\section*{Carrier ceiling set by a spontaneous compensating acceptor}

\subsection*{Premises and conventions}

Consider a donor-doped oxide in which each electron given up by a donor either stays in the conduction band or is bound by a native acceptor. Charges are in units of the elementary charge, and densities are per unit volume. $E_c$ is the conduction-band edge, $E_F$ the chemical potential of the electrons, and
\begin{equation}
\varepsilon = E_F-E_c
\end{equation}
is positive when the Fermi level lies inside the band. The density of conduction electrons is $n$.

\begin{enumerate}
\item[P1.] \emph{Band.} The conduction electrons are non-interacting fermions in one parabolic valley with spin degeneracy 2 and principal masses $m_1,m_2,m_3$. The edge and the masses do not depend on doping. There are no holes.

\item[P2.] \emph{Donors.} Donors of density $N_D$ substitute on a cation sublattice with site density $N_0$; their site fraction is $x=N_D/N_0$. Each has charge $+1$. Their number and positions are fixed, and they neither precipitate nor capture electrons.

\item[P3.] \emph{Acceptors.} The acceptor is a cation vacancy with a single charge state $-q$, where $q$ is a positive integer. It can occupy any of the $N_s=N_0-N_D$ remaining sites, with one configuration per site. Acceptors interact neither with each other nor with donors. Their density is $N_A$ and their site fraction $\theta=N_A/N_s$. There are enough sites to compensate all donors: $qN_s>N_D$.

\item[P4.] \emph{Equilibrium.} At temperature $T$ and fixed volume the crystal exchanges atoms with a reservoir of fixed chemical potentials. $N_A$ takes the value that minimises the free energy of crystal plus reservoir.

\item[P5.] \emph{Neutrality.} The crystal is homogeneous and neutral, and it contains no other charged defect.
\end{enumerate}

By P2, P3 and P5 the positive charge $N_D$ balances the negative charge $n+qN_A$:
\begin{equation}\label{eq:neutral}
n=N_D-qN_A .
\end{equation}
At given $N_D$ there is therefore one free variable, $N_A$, confined to $0\le N_A\le N_D/q$.

\subsection*{Formation energy of the acceptor}

One acceptor is made in two steps. A cation M is moved from its site to the reservoir, where its chemical potential is $\mu_{\mathrm M}$. Then $q$ electrons are taken from the Fermi level and bound at the empty site.

Let $\Delta F$ be the free energy of the crystal with one vacancy at a specified site, including its $q$ bound electrons, minus that of the crystal without it. The reservoir gains $\mu_{\mathrm M}$ and the electron gas loses $qE_F$. The net cost is the formation energy
\begin{equation}
E_{\mathrm{form}}=\Delta F+\mu_{\mathrm M}-qE_F .
\end{equation}
It contains no configurational entropy, because the site was specified. Insert $E_F=E_c+\varepsilon$:
\begin{equation}\label{eq:form}
E_{\mathrm{form}}(\varepsilon)=E_A-q\varepsilon ,\qquad
E_A\equiv\Delta F+\mu_{\mathrm M}-qE_c .
\end{equation}
$E_A$ is the formation energy with the Fermi level at the band edge. A shift of the zero of electron energy by $\delta$ adds $q\delta$ to $\Delta F$ and $\delta$ to $E_c$, so $E_A$ is independent of that zero. By P1, P3 and P4 it is also independent of $N_D$ and $N_A$. We take $E_A>0$.

Call the formation \emph{spontaneous} when $E_{\mathrm{form}}<0$, that is, when it lowers the free energy without help from configurational entropy. By \eqref{eq:form} this happens for $\varepsilon>\varepsilon_m$, where
\begin{equation}\label{eq:epsm}
\varepsilon_m=\frac{E_A}{q}.
\end{equation}
Since $E_A>0$, the threshold lies inside the conduction band.

\subsection*{Filling of the band}

Measure the energy $\xi$ of a band state from $E_c$. By P1,
\begin{equation}
\xi(\mathbf k)=\sum_{i=1}^{3}\frac{\hbar^2k_i^2}{2m_i}.
\end{equation}
The states below a given $\xi>0$ fill an ellipsoid with semi-axes $(2m_i\xi/\hbar^2)^{1/2}$. Its volume in $\mathbf k$ space is $(4\pi/3)(2m^*\xi/\hbar^2)^{3/2}$, where $m^*=(m_1m_2m_3)^{1/3}$. With periodic boundary conditions and two spin states, unit volume of crystal has $2/(2\pi)^3$ states per unit volume of $\mathbf k$ space. The number of states below $\xi$, per unit volume, is thus
\begin{equation}\label{eq:n0}
n_0(\xi)=C\,\xi^{3/2},\qquad
C=\frac{1}{3\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}.
\end{equation}
Set $n_0(\xi)=0$ for $\xi<0$. The density of states is $D(\xi)=dn_0/d\xi=\tfrac32C\xi^{1/2}$.

At $T=0$ all states up to $\varepsilon$ are filled and the rest are empty. Hence $n=n_0(\varepsilon)$, and the Fermi energy belonging to a density $n$ is
\begin{equation}\label{eq:eps0}
\varepsilon_0(n)=\left(\frac nC\right)^{2/3}=\frac{\hbar^2}{2m^*}\,(3\pi^2n)^{2/3}.
\end{equation}
The band energy per unit volume, counted from $E_c$, is
\begin{equation}\label{eq:ue}
u_e(n)=\int_0^{\varepsilon_0}\xi\,D(\xi)\,d\xi
=\tfrac35\,C\varepsilon_0^{5/2}
=\tfrac35\,C^{-2/3}n^{5/3}.
\end{equation}
Differentiation gives $du_e/dn=\varepsilon_0(n)$: removing one electron from the gas releases the Fermi energy.

\subsection*{The ceiling in the degenerate limit}

The \emph{degenerate limit} here means $T\to0$ with $E_A$, $m^*$ and $N_D$ held fixed and with the equilibrium P4 maintained. We first minimise at $T=0$; the limit itself is taken below from the equations for $T>0$.

Take as the zero of energy a crystal without acceptors in which all $N_D$ electrons are assigned the energy $E_c$. Each acceptor takes $q$ of these electrons and costs $E_A$, by the definition in \eqref{eq:form}. The remaining electrons, whose density is given by \eqref{eq:neutral}, add the band energy \eqref{eq:ue}. The total per unit volume is
\begin{equation}\label{eq:u}
u(N_A)=E_AN_A+\tfrac35\,C^{-2/3}\,(N_D-qN_A)^{5/3}.
\end{equation}
With $dn/dN_A=-q$, the first two derivatives are
\begin{equation}\label{eq:du}
\frac{du}{dN_A}=E_A-q\,\varepsilon_0(n),\qquad
\frac{d^2u}{dN_A^2}=\frac{2q^2\varepsilon_0(n)}{3n}>0 .
\end{equation}
The first derivative is the formation energy \eqref{eq:form} at the current Fermi level. The second is positive, so $u$ is strictly convex and has a single minimum on $0\le N_A\le N_D/q$. At the upper end $n=0$ and the slope is $E_A>0$, so the minimum is not there. The slope at the lower end, $E_A-q\varepsilon_0(N_D)$, separates two cases.

\emph{Case 1: $\varepsilon_0(N_D)\le\varepsilon_m$.} The slope at $N_A=0$ is non-negative and grows with $N_A$. The minimum is at $N_A=0$, and every donor contributes a conduction electron: $n=N_D$.

\emph{Case 2: $\varepsilon_0(N_D)>\varepsilon_m$.} The slope at $N_A=0$ is negative, so acceptors form spontaneously. Each one removes $q$ electrons from the band, which lowers the Fermi level and raises the formation energy of the next. The minimum is at the interior point where the slope vanishes:
\begin{equation}
\varepsilon_0(n)=\frac{E_A}{q}.
\end{equation}
This condition does not contain $N_D$, so the Fermi level is pinned at $\varepsilon_m$. The pinned density follows from \eqref{eq:n0} as $n_0(\varepsilon_m)$:
\begin{equation}\label{eq:nmax}
\boxed{\;n_{\max}=\frac{1}{3\pi^2}\left(\frac{2m^*E_A}{q\hbar^2}\right)^{3/2}\;}
\end{equation}

Because $\varepsilon_0$ increases with its argument, Case 1 is $N_D\le n_{\max}$ and Case 2 is $N_D>n_{\max}$. Together with \eqref{eq:neutral} they give
\begin{equation}\label{eq:zeroT}
n=\min(N_D,\,n_{\max}),\qquad
N_A=\max\!\left(0,\,\frac{N_D-n_{\max}}{q}\right).
\end{equation}
Thus $n_{\max}$ is a ceiling on the carrier density under P1--P5, for $E_A>0$, in the degenerate limit.

\subsection*{Consequences}

\emph{Doping efficiency.} Above the ceiling, every $q$ added donors produce one acceptor and no conduction electron. The efficiency $n/N_D$ falls as $n_{\max}/N_D$. No property of the donor enters \eqref{eq:nmax}, so all donors that satisfy P2 share the same ceiling at the same $E_A$.

\emph{Sign of $E_A$.} If instead $E_A\le0$, the slope in \eqref{eq:du} is negative for every $n>0$. The minimum then lies at $N_A=N_D/q$, and compensation is complete.

\emph{Several acceptors.} Extend P3 and P5 to several kinds $j$, with densities $N_j$, charges $-q_j$ and band-edge formation energies $E_j>0$, each with enough sites. At the minimum, adding an acceptor of any kind cannot lower $u$. Hence $\partial u/\partial N_j=E_j-q_j\varepsilon\ge0$ for every $j$, or
\begin{equation}
\varepsilon\le\min_j\frac{E_j}{q_j}.
\end{equation}
The ceiling is set by the kind with the smallest formation energy per unit charge.

\emph{Oxygen pressure.} Let the host be an oxide $\mathrm{MO_2}$ in equilibrium with ideal $\mathrm{O_2}$ gas at pressure $p$. Take its free energy per formula unit, $g_{\mathrm{ox}}$, as independent of $p$ and of doping. With a reference pressure $p_0$,
\begin{equation}
\mu_{\mathrm M}+\mu_{\mathrm{O_2}}=g_{\mathrm{ox}},\qquad
\mu_{\mathrm{O_2}}(p)=\mu_{\mathrm{O_2}}(p_0)+k_BT\ln\frac{p}{p_0}.
\end{equation}
Eliminate $\mu_{\mathrm M}$ from \eqref{eq:form}. At fixed $T$,
\begin{equation}\label{eq:pressure}
E_A(p)=E_A(p_0)-k_BT\ln\frac{p}{p_0},\qquad
\frac{d\ln n_{\max}}{d\ln p}=-\frac{3k_BT}{2E_A}.
\end{equation}
Lowering the oxygen pressure makes the vacancy more costly and raises the ceiling, over the range of $p$ in which the oxide is stable and P1--P5 hold.

\subsection*{Equilibrium at finite temperature}

For $T>0$ two things change: the acceptors acquire configurational entropy, and the electrons follow the Fermi--Dirac distribution.

Count the ways of placing the acceptors on the available sites and apply Stirling's formula. The entropy per unit volume is $-k_BN_s[\theta\ln\theta+(1-\theta)\ln(1-\theta)]$. Let $\phi_e(n)$ be the free-energy density of the electron gas, with energies counted from $E_c$; by the definition of the chemical potential, $d\phi_e/dn=\varepsilon$. Equation \eqref{eq:u} is replaced by
\begin{equation}\label{eq:phi}
\phi(N_A)=E_AN_A+k_BTN_s\bigl[\theta\ln\theta+(1-\theta)\ln(1-\theta)\bigr]+\phi_e(n).
\end{equation}
The electron density is
\begin{equation}\label{eq:nT}
n(\varepsilon)=\int_0^\infty\frac{D(\xi)\,d\xi}{1+e^{(\xi-\varepsilon)/k_BT}}
=N_c\,\mathcal F_{1/2}(\eta),\qquad \eta=\frac{\varepsilon}{k_BT},
\end{equation}
where the substitution $\xi=k_BTt$ gives
\begin{equation}
N_c=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2},\qquad
\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+e^{t-\eta}} .
\end{equation}
Since $d\mathcal F_{1/2}/d\eta=\mathcal F_{-1/2}>0$, the density $n$ increases strictly with $\varepsilon$.

Differentiate \eqref{eq:phi} at fixed $N_D$, using $d\theta/dN_A=1/N_s$ and $dn/dN_A=-q$:
\begin{equation}
\frac{d\phi}{dN_A}=E_A-q\varepsilon+k_BT\ln\frac{\theta}{1-\theta}.
\end{equation}
As $N_A$ grows, $\theta$ rises and $\varepsilon$ falls, so this slope increases strictly. It tends to $-\infty$ for $N_A\to0$. It tends to $+\infty$ for $N_A\to N_D/q$, where $n\to0$ and $\varepsilon\to-\infty$. There is therefore one minimum, in the interior, at which
\begin{equation}\label{eq:theta}
\theta(\varepsilon)=\frac{1}{1+e^{(E_A-q\varepsilon)/k_BT}} .
\end{equation}
Solved for the Fermi level, this reads
\begin{equation}\label{eq:shift}
\varepsilon=\varepsilon_m-\frac{k_BT}{q}\ln\!\left(\frac1\theta-1\right).
\end{equation}
For $\theta<\tfrac12$ the logarithm is positive. The Fermi level then lies below $\varepsilon_m$, and the acceptors compensate while their formation energy is still positive.

Insert \eqref{eq:nT} and \eqref{eq:theta} into \eqref{eq:neutral}:
\begin{equation}\label{eq:balance}
N_D=R(\varepsilon)\equiv N_c\,\mathcal F_{1/2}\!\left(\frac{\varepsilon}{k_BT}\right)+qN_s\,\theta(\varepsilon).
\end{equation}
$R$ increases strictly from $0$ to $\infty$, so \eqref{eq:balance} has one root, which fixes $n$ and $N_A$.

To find the yield of an added donor, vary $N_D$ in \eqref{eq:balance}. Here $dN_s=-dN_D$, $d\theta=q\theta(1-\theta)\,d\eta$ and $dn=N_c\mathcal F_{-1/2}\,d\eta$, so
\begin{equation}
(1+q\theta)\,dN_D=\bigl[N_c\mathcal F_{-1/2}(\eta)+q^2N_A(1-\theta)\bigr]\,d\eta .
\end{equation}
Eliminating $d\eta$ in favour of $dn$ gives
\begin{equation}\label{eq:yield}
\frac{dn}{dN_D}=\frac{1+q\theta}{1+q^2N_A(1-\theta)/\bigl[N_c\mathcal F_{-1/2}(\eta)\bigr]} .
\end{equation}
The yield is positive. At $T>0$ the plateau of \eqref{eq:zeroT} is replaced by a continued rise of $n$ with $N_D$.

\subsection*{Relation of the finite-temperature density to the ceiling}

\emph{Bounds on the electron density.} Integrate \eqref{eq:nT} by parts, using $D=dn_0/d\xi$; the boundary terms vanish. With $\xi=\varepsilon+k_BTy$,
\begin{equation}\label{eq:average}
n(\varepsilon)=\int_{-\infty}^{\infty}n_0(\varepsilon+k_BTy)\,w(y)\,dy,\qquad
w(y)=\frac{1}{4\cosh^2(y/2)} .
\end{equation}
The weight $w$ is positive and even and has unit integral. A further integration by parts gives its second moment:
\begin{equation}
\int_{-\infty}^{\infty}y^2w(y)\,dy=4\int_0^\infty\frac{y\,dy}{1+e^y}=\frac{\pi^2}{3}.
\end{equation}
Thus $n$ is the average $\langle n_0(\xi)\rangle$ over a distribution of $\xi$ with mean $\varepsilon$ and standard deviation
\begin{equation}
s=\frac{\pi k_BT}{\sqrt3}.
\end{equation}
The function $n_0$ is convex, so Jensen's inequality gives $n\ge n_0(\varepsilon)$. Also $n_0(\xi)\le C(\xi^2)^{3/4}$, and the power $3/4$ is concave, so the same inequality gives $n\le C\langle\xi^2\rangle^{3/4}$. For $\varepsilon\ge0$, therefore,
\begin{equation}\label{eq:bounds}
C\varepsilon^{3/2}\le n(\varepsilon)\le C\,(\varepsilon^2+s^2)^{3/4}.
\end{equation}
At fixed $\varepsilon>0$ the thermal spread raises $n$ by a relative amount that is at most of second order in $k_BT/\varepsilon$.

\emph{The limit $T\to0$.} Fix $N_D>n_{\max}$. At any fixed $\varepsilon$ between $0$ and $\varepsilon_m$, equations \eqref{eq:theta} and \eqref{eq:bounds} give $\theta\to0$ and $R\to n_0(\varepsilon)<N_D$. At any fixed $\varepsilon>\varepsilon_m$ they give $\theta\to1$ and $R\to n_0(\varepsilon)+qN_s$, which exceeds $N_D$ by P3. The root of \eqref{eq:balance} is enclosed between these two values, which can be chosen arbitrarily close to $\varepsilon_m$. Hence
\begin{equation}
\varepsilon\to\varepsilon_m,\qquad n\to n_{\max},\qquad
\theta\to\theta_0=\frac{N_D-n_{\max}}{qN_s},
\end{equation}
in agreement with \eqref{eq:zeroT}.

\emph{First correction.} Since $0<\theta_0<1$, equation \eqref{eq:shift} shows that $\varepsilon-\varepsilon_m$ is of order $T$. So are $n-n_{\max}$ and, by neutrality, $\theta-\theta_0$. Replacing $\theta$ by $\theta_0$ in \eqref{eq:shift} thus causes an error of order $T^2$, as does replacing $n$ by $C\varepsilon^{3/2}$. Expand the power $3/2$ and use $q\varepsilon_m=E_A$:
\begin{equation}\label{eq:first}
\frac{n}{n_{\max}}=1-\frac{3k_BT}{2E_A}\ln\!\left(\frac1{\theta_0}-1\right)+O(T^2).
\end{equation}
The linear term comes from the entropy of the acceptors, and it lowers $n$ when $\theta_0<\tfrac12$. Approach to \eqref{eq:nmax} is controlled by two ratios: $k_BT/\varepsilon_m$ for the electrons, and $(k_BT/E_A)\ln(1/\theta_0-1)$ for the acceptors.

\emph{A sufficient condition for $n<n_{\max}$ at $T>0$.} Suppose $s<\varepsilon_m$ and define $\varepsilon_*=(\varepsilon_m^2-s^2)^{1/2}$. The upper bound in \eqref{eq:bounds} gives $n(\varepsilon_*)\le n_{\max}$, so it suffices to show that the root of \eqref{eq:balance} lies below $\varepsilon_*$. From $\sqrt{1-z}\ge1-z$ for $0\le z\le1$ we have $\varepsilon_m-\varepsilon_*\le s^2/\varepsilon_m$, and so
\begin{equation}
\frac{E_A-q\varepsilon_*}{k_BT}\le\frac{qs^2}{\varepsilon_mk_BT}
=\frac{\pi^2q^2k_BT}{3E_A}\equiv\Lambda .
\end{equation}
By \eqref{eq:theta}, $\theta(\varepsilon_*)\ge1/(1+e^\Lambda)$, and therefore $R(\varepsilon_*)>qN_s/(1+e^\Lambda)$. If this last quantity is at least $N_D$, the root lies below $\varepsilon_*$, because $R$ is increasing. With $N_D=xN_0$ and $N_s=(1-x)N_0$ the requirement is $q(1-x)\ge x(1+e^\Lambda)$. Hence
\begin{equation}\label{eq:xstar}
n<n_{\max}\quad\text{if}\quad s<\varepsilon_m\quad\text{and}\quad
x\le x_*=\frac{q}{q+1+e^\Lambda}.
\end{equation}
Within this range \eqref{eq:nmax}, evaluated with the $E_A$ that holds at the temperature $T$, is a strict upper bound on the equilibrium carrier density.

\subsection*{Illustration: SnO$_2$:Sb limited by Sn vacancies}

Model Sb on a Sn site as the donor of P2 and the Sn vacancy as the acceptor of P3. The lattice constants of rutile SnO$_2$ are $a=4.73735$~\AA\ and $c=3.1864$~\AA\ (compiled room-temperature values, Hiroi 2015); the model keeps them at all temperatures. The rutile cell contains two cations, so
\begin{equation}
N_0=\frac{2}{a^2c}=2.80 \times 10^{22}\ \mathrm{cm^{-3}}.
\end{equation}
Let the crystal equilibrate at $T=1000$~K and oxygen pressure $p_0$. Assume a vacancy with $q=4$, a mass $m^*=0.3\,m_e$, where $m_e$ is the free-electron mass, and $E_A=2.0$~eV at this temperature and pressure. These three are assumed parameters, and the results below belong to the model.

Equations \eqref{eq:epsm} and \eqref{eq:nmax} give
\begin{equation}
\varepsilon_m=0.500\ \mathrm{eV},\qquad
n_{\max}=2.64 \times 10^{20}\ \mathrm{cm^{-3}}.
\end{equation}
In the degenerate limit the ceiling is reached at an Sb fraction $n_{\max}/N_0=0.943\,\%$. Beyond it, every 4 further Sb atoms create one Sn vacancy.

At the equilibration temperature $k_BT=0.0862$~eV and $N_c=2.51 \times 10^{19}\ \mathrm{cm^{-3}}$. The spread $s=0.156$~eV is smaller than $\varepsilon_m$, and $\Lambda=2.27$. By \eqref{eq:xstar}, $n$ stays below $n_{\max}$ for all Sb fractions up to $x_*=27.3\,\%$. Solving \eqref{eq:balance} for five fractions in this range gives:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$x$ (\%) & $N_D$ (cm$^{-3}$) & $\varepsilon$ (eV) & $E_{\mathrm{form}}$ (eV) & $N_A$ (cm$^{-3}$) & $n$ (cm$^{-3}$) & $n/N_D$\\
\hline
0.2 & $5.59 \times 10^{19}$ & 0.135 & 1.46 & $1.22 \times 10^{15}$ & $5.59 \times 10^{19}$ & 1.00\\
0.5 & $1.40 \times 10^{20}$ & 0.293 & 0.826 & $1.91 \times 10^{18}$ & $1.32 \times 10^{20}$ & 0.945\\
1.0 & $2.80 \times 10^{20}$ & 0.351 & 0.594 & $2.80 \times 10^{19}$ & $1.68 \times 10^{20}$ & 0.600\\
2.0 & $5.59 \times 10^{20}$ & 0.378 & 0.489 & $9.36 \times 10^{19}$ & $1.85 \times 10^{20}$ & 0.331\\
5.0 & $1.40 \times 10^{21}$ & 0.404 & 0.386 & $2.99 \times 10^{20}$ & $2.03 \times 10^{20}$ & 0.145\\
\hline
\end{tabular}
\end{center}

In the first row less than one donor in a hundred is compensated. From the third row to the last, $N_D$ grows by a factor of 5.0 and $n$ by a factor of 1.21. In the last row the yield \eqref{eq:yield} is 0.0131 electrons per added Sb atom, although the formation energy of the vacancy is still positive.

Compared with the degenerate limit \eqref{eq:zeroT}, the density from \eqref{eq:balance} at $T=1000$ K bends over earlier and more gradually, as the figure shows by plotting both against the Sb fraction for $q=4$, $m^*=0.3\,m_e$ and $E_A=2.0$ eV. Both follow $n=N_D$ at low doping. The degenerate limit turns abruptly into the plateau $n_{\max}$ at $x=0.943\,\%$, whereas the finite-temperature density keeps rising slowly and stays below the ceiling over the whole range shown.

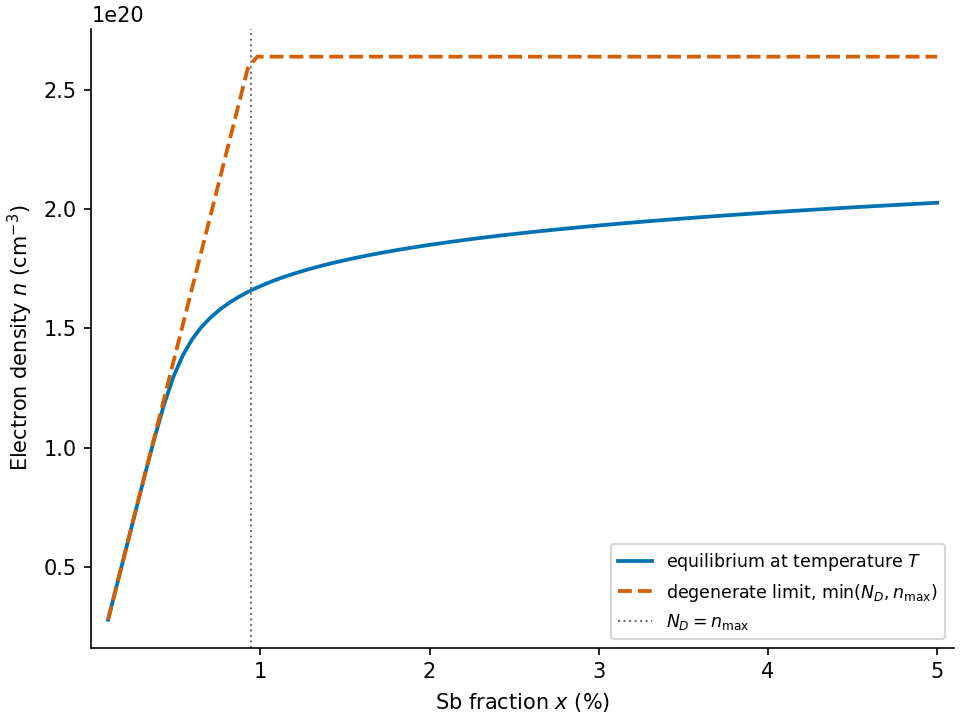

The last row has $n/n_{\max}=0.768$, the product of two factors. The entropy of the vacancies holds the Fermi level $0.0964$~eV below $\varepsilon_m$, which contributes $(\varepsilon/\varepsilon_m)^{3/2}=0.725$. The thermal spread of the electrons contributes $n/n_0(\varepsilon)=1.06$, between the bounds 1 and 1.11 set by \eqref{eq:bounds}. The first-order formula \eqref{eq:first}, with $\theta_0=0.0107$, gives $n/n_{\max}=0.707$.

Now lower the oxygen pressure by a factor of 1000 at the same temperature, assuming that the oxide stays stable and P1--P5 still hold. By \eqref{eq:pressure}, $E_A$ rises to 2.60~eV and the ceiling to $3.90 \times 10^{20}\ \mathrm{cm^{-3}}$. At $x=5.0\,\%$ the equilibrium density rises from $2.03 \times 10^{20}\ \mathrm{cm^{-3}}$ to $3.14 \times 10^{20}\ \mathrm{cm^{-3}}$. If the crystal is then cooled with the vacancy density and all charge states frozen, \eqref{eq:neutral} keeps $n$ at the value fixed during equilibration.